# A spread limit for pair excitations in MRMP2

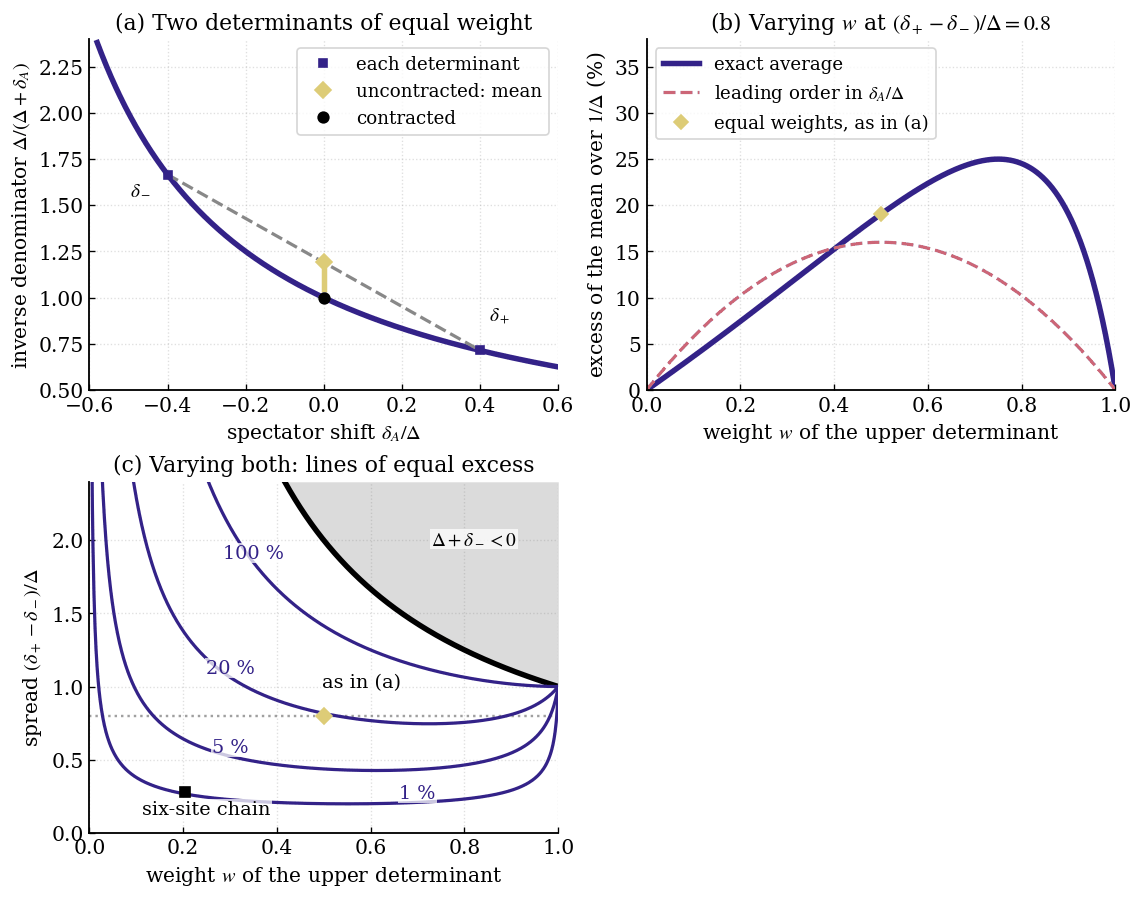

Hi Nayeli,

You asked for one cut-off that keeps the spectator effect below 5% along your whole scan, whatever the reference weights do. Use a spread of 0.4. Here is how the panels lead there.

**(a) Where the effect comes from.** Exciting a core pair into virtual orbitals costs an orbital-energy difference $\Delta$. The active electrons only watch, but in MRMP2 each reference determinant $A$ still shifts the denominator to $\Delta+\delta_A$, where $\delta_A$ is its orbital-energy sum minus the reference average. The shifts average to zero; the inverse denominators don't average to $1/\Delta$. Because the curve bends upwards, the yellow diamond sits above the black dot. Contracted functions with the same diagonal zeroth-order operator give the dot, so the short yellow bar is the excess you want to limit.

**(b) What the weights do.** Now keep the distance between the two shifts at $0.8\Delta$ and change the weight $w$ of the upper determinant. The zero average forces $\delta_-=-0.8\,w\Delta$, so a heavier upper determinant pushes the lower one further up the steep side of (a). Read $w$ at the top of the solid curve and insert it: the lower denominator has shrunk to about $0.4\Delta$, from $0.6\Delta$ at equal weights. Beyond that point, the lower determinant is losing weight too fast for its growing inverse denominator to compensate. The dashed curve, $w(1-w)(0.8)^2$, knows only the variance of the shifts and misses this asymmetry.

**(c) What the spread does.** The dotted line is the cut shown in (b). For your limit, follow the 5% line to its lowest point: below that height, no choice of weights reaches 5%. I rounded down to get 0.4.

The variance formula would have given you nearly the same limit: its maximum is a quarter of the spread squared, so 5% means $\sqrt{4\times0.05}\approx0.45$. Don't scale it up for a looser tolerance, though. For 20% it promises 0.89, and the 20% line dips well below that.

In practice, take the difference between the two determinants' orbital-energy sums and divide by the *smallest* $\Delta$ among your core-to-virtual pairs. All other pairs then have a smaller spread. The black square shows a six-site model chain treated this way, with its two very light open-shell determinants left out; you can see how far it is from the 5% line.

The map assumes two dominant determinants, and it covers only this class of excitations. It isn't a limit on the full MRMP2–CASPT2 difference, because CASPT2 also keeps off-diagonal Fock elements that MRMP2 drops. If your scan goes above 0.4, look up the actual weight in (c) before rejecting the point.

Best,
Tomasz